# How hot does a resist film get if no heat escapes?

**Student:** The claim is that a thin resist film under an electron beam warms by

$$\Delta T=\frac{D\,\bar S}{e\,\rho\,c},$$

with $D$ the charge dose per area. I see no film thickness and no beam current. A film twice as thick absorbs more energy. How can the thickness be missing?

**Lecturer:** A film twice as thick also has twice the mass to warm. If each electron leaves the same energy in every nanometre of depth, the two factors of two cancel. That "if" needs care, so let us fix the premises first.

1. The film is flat and laterally homogeneous, with thickness $h$. A pad on it receives the uniform dose $D$, and we look at a point farther from the pad's edge than the deposited energy spreads sideways.
2. The mean energy pattern left by one incident electron does not depend on the dose already received or on the beam current. In particular, charging does not shift the landing energy.
3. All energy deposited in the film becomes heat there, and a column of film at our point loses no net heat during the exposure.
4. The density $\rho$ and the specific heat $c$ stay constant during the rise, and there is no latent heat.

Both $D$ and $e$ are positive magnitudes. Depth $z$ runs from $0$ at the top surface to $h$ at the bottom.

## From dose to energy density

**Student:** Electrons scatter. Those that land at my point leave some of their energy elsewhere. Why may you charge it all to my point?

**Lecturer:** Because neighbours pay it back. Let $p(r,z)$ be the mean energy per volume that one electron deposits at depth $z$ and lateral distance $r$ from its landing point. This includes energy from electrons that the substrate sends back into the film. The number of electrons landing per area is $D/e$. Adding the contributions of all landing points $\mathbf r'$ gives the mean energy density at $\mathbf r$:

$$u(z)=\frac{D}{e}\int p(|\mathbf r-\mathbf r'|,z)\,d^2r'.$$

By premise 1 the integral covers every landing point that contributes, so we may shift the variable to $\mathbf r-\mathbf r'$ and integrate over the whole plane:

$$u(z)=\frac{D}{e}\,s(z),\qquad s(z)=\int_0^\infty p(r,z)\,2\pi r\,dr .$$

The function $s(z)$ is the mean energy deposited per unit depth per incident electron. Sideways spreading has been integrated out.

**Student:** So $s$ has units of energy per length, $D/e$ is a number per area, and $u$ is energy per volume. Fine. Where does the bar on $\bar S$ come from?

**Lecturer:** From averaging over depth:

$$\bar S=\frac1h\int_0^h s(z)\,dz .$$

## From energy density to temperature

**Lecturer:** Take a column of area $A$ through the film. The heat released in it is

$$Q=A\int_0^h u(z)\,dz=\frac{A D}{e}\,\bar S\,h .$$

Its mass is $\rho A h$. Premises 3 and 4 give the energy balance

$$\rho A h\,c\,\Delta T=\frac{A D}{e}\,\bar S\,h .$$

Divide by $\rho A h c$:

$$\boxed{\Delta T=\frac{D\,\bar S}{e\,\rho\,c}}$$

**Student:** But if $s(z)$ varies with depth, the top and the bottom warm differently. Which temperature is this?

**Lecturer:** The mean over depth. Conduction between top and bottom moves heat inside the column without changing its total, so with constant $\rho c$ the mean stays the same. If $s$ is uniform, every depth has this rise.

**Student:** Then I object to "thickness drops out". Your $\bar S$ is an average up to $h$, so it can depend on $h$.

**Lecturer:** It can. The explicit factor $h$ cancels for any profile. The whole thickness dependence disappears when $\bar S$ is independent of $h$, as for a uniform $s$. We will work out the remaining dependence for a definite model shortly.

## Where the current went

**Student:** First the current. Surely a stronger beam heats more.

**Lecturer:** It heats faster. Let the pad receive a uniform current density $J(t)$ for a time $\tau$. Replacing the dose by the dose rate in the energy balance gives

$$\frac{dT}{dt}=\frac{J(t)\,\bar S}{e\,\rho\,c}.$$

By premise 2, $\bar S$ does not depend on $J$ or $t$. Integration gives

$$\Delta T=\frac{\bar S}{e\rho c}\int_0^\tau J(t)\,dt=\frac{D\,\bar S}{e\rho c}.$$

At fixed dose, doubling a constant current doubles the heating rate and halves the time.

**Student:** And for a scanned spot, where the current density is not uniform at each instant?

**Lecturer:** The sum over landing points counted where electrons land, not when. With no heat loss from the column, the order of arrival does not enter the final total.

**Student:** I still don't believe that a very slow exposure gives the same temperature.

**Lecturer:** Then you are doubting premise 3, so let us relax it. Suppose the mean rise $\theta$ decays with a time constant $\tau_c$ through heat loss, while $J$ is constant and uniform over the pad. The heating rate is $\Delta T/\tau$, where $\Delta T$ is the boxed result and $\tau=D/J$:

$$\frac{d\theta}{dt}=\frac{\Delta T}{\tau}-\frac{\theta}{\tau_c},\qquad \theta(0)=0 .$$

Multiply by $e^{t/\tau_c}$, integrate from $0$ to $\tau$, and divide by $e^{\tau/\tau_c}$:

$$\theta(\tau)=\Delta T\,\frac{1-e^{-x}}{x},\qquad x=\frac{\tau}{\tau_c}=\frac{D}{J\tau_c}.$$

Since $1-e^{-x}=\int_0^x e^{-y}\,dy<x$ for $x>0$, the loss lowers the final rise. As $x\to0$ the factor tends to $1$, and as $x\to\infty$ it tends to $0$.

**Student:** So my slow exposure does stay cooler, and the current comes back through $x$.

**Lecturer:** Yes, in this loss model. The current drops out of the adiabatic result because that result has no loss time with which to compare the exposure time.

## From stopping power to deposited energy

**Student:** You have defined $s(z)$, but I was promised stopping power. Are they the same thing?

**Lecturer:** Not in general. The stopping power $S(E)=-dE/d\ell$ is the mean energy loss per path length $\ell$. An electron crossing a layer $dz$ at angle $\vartheta$ to the normal travels $d\ell=dz/|\cos\vartheta|$ inside it, so it loses

$$S(E)\,\frac{dz}{|\cos\vartheta|}.$$

An oblique crossing costs more energy per depth, and an electron that comes back crosses again. To equate $s$ with $S$, we add a fifth premise: each electron crosses the film once, straight along the normal, loses energy continuously, and deposits it at the depth where it is lost. Then

$$s(z)=S(E(z)),\qquad \frac{dE}{dz}=-S(E),\qquad E(0)=E_0 .$$

For continuous $S$, shrinking $h$ to zero gives $\bar S\to S(E_0)=S_0$. This is the thin-film limit, in which the thickness disappears altogether:

$$\Delta T_0=\frac{D\,S_0}{e\rho c}.$$

**Student:** "Thin" compared with what?

**Lecturer:** Let us take a model law, $S(E)=S_0E_0/E$, and solve it. The slowing-down equation becomes $E\,dE=-S_0E_0\,dz$, so

$$E(z)^2=E_0^2-2S_0E_0z .$$

Define $\eta=S_0h/E_0$, the fraction of its energy that an electron would lose at the initial rate. For $2\eta<1$ it leaves the film with energy $E_0\sqrt{1-2\eta}$. The mean deposit per depth is the energy lost divided by $h$:

$$\bar S=\frac{E_0-E(h)}{h}=S_0\,\frac{1-\sqrt{1-2\eta}}{\eta}.$$

Multiplying numerator and denominator by $1+\sqrt{1-2\eta}$ gives

$$\bar S=\frac{2S_0}{1+\sqrt{1-2\eta}}=S_0\left(1+\frac{\eta}{2}+O(\eta^2)\right).$$

**Student:** So thickness enters through $\eta$, and the correction is positive because the electron loses energy faster as it slows down.

**Lecturer:** In this model, yes. "Thin" means $\eta\ll1$.

How does the mean deposit depart from the thin-film limit as $\eta$ grows? The plot shows $\bar S/S_0$ for this model, where $S_0$, $E_0$ and $h$ enter only through $\eta$, together with the first-order form $1+\eta/2$. The two curves leave the limit together at small $\eta$, then the full result pulls away above the straight line and steepens as $2\eta$ approaches 1.

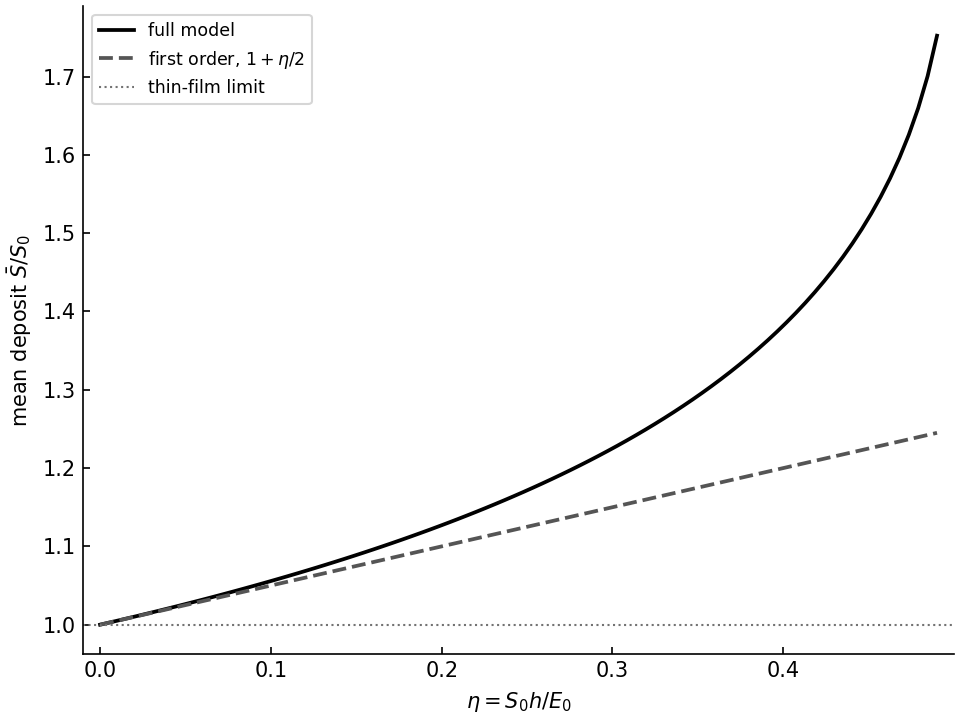

## The numbers

**Student:** Let me try a PMMA-type resist at 5 keV and 20 µC/cm².

**Lecturer:** We will treat it as a model polymer film, with these parameters:

| Quantity | Value | Status |
|---|---|---|
| Beam energy $E_0$ | 5 keV | given |
| Dose $D$ | 20 µC/cm² | given |
| Stopping power $S_0$ at $E_0$ | 4 eV/nm | assumed |
| Thickness $h$ | 50 nm | assumed |
| Density $\rho$ | 1.2 g/cm³ | assumed |
| Specific heat $c$ | 1.5 J/(g K) | assumed |

The answer will therefore belong to the model and is not a measured property of PMMA.

**Student:** The dose is $D/e=$ 1.25 electrons per nm². The thinness parameter is $\eta=$ 0.0400, so $2\eta<1$ and the electrons get through. The mean deposit is $\bar S=$ 4.08 eV/nm.

**Lecturer:** Now multiply them for the energy density, and divide by the heat capacity per volume.

**Student:** The energy density is $u=$ 817 J/cm³, averaged over depth. The heat capacity per volume is $\rho c=$ 1.80 J/(cm³ K). That gives

$\Delta T=$ **454 K**.

The thin-film limit, with $S_0$ in place of $\bar S$, gives 444 K. But that is a rise of hundreds of kelvin! Have I lost a power of ten?

**Lecturer:** Check it through the electron's own energy account. It enters with 5000 eV and leaves with 4796 eV, so it deposits 204 eV. Multiply by the electrons per area and divide by the heat capacity per area, $\rho ch$. You recover the same rise.

**Student:** Then the size comes from the premises.

**Lecturer:** It does. The calculation holds $c$ constant across that entire rise and lets no heat leave. If the column instead loses a net heat $Q_{\text{loss}}>0$, its balance reads $\rho Ahc\,\Delta T=Q-Q_{\text{loss}}$, and with the same deposited energy the rise is smaller. For this model film, 454 K is thus the ceiling set by the deposited energy when the column can only lose heat.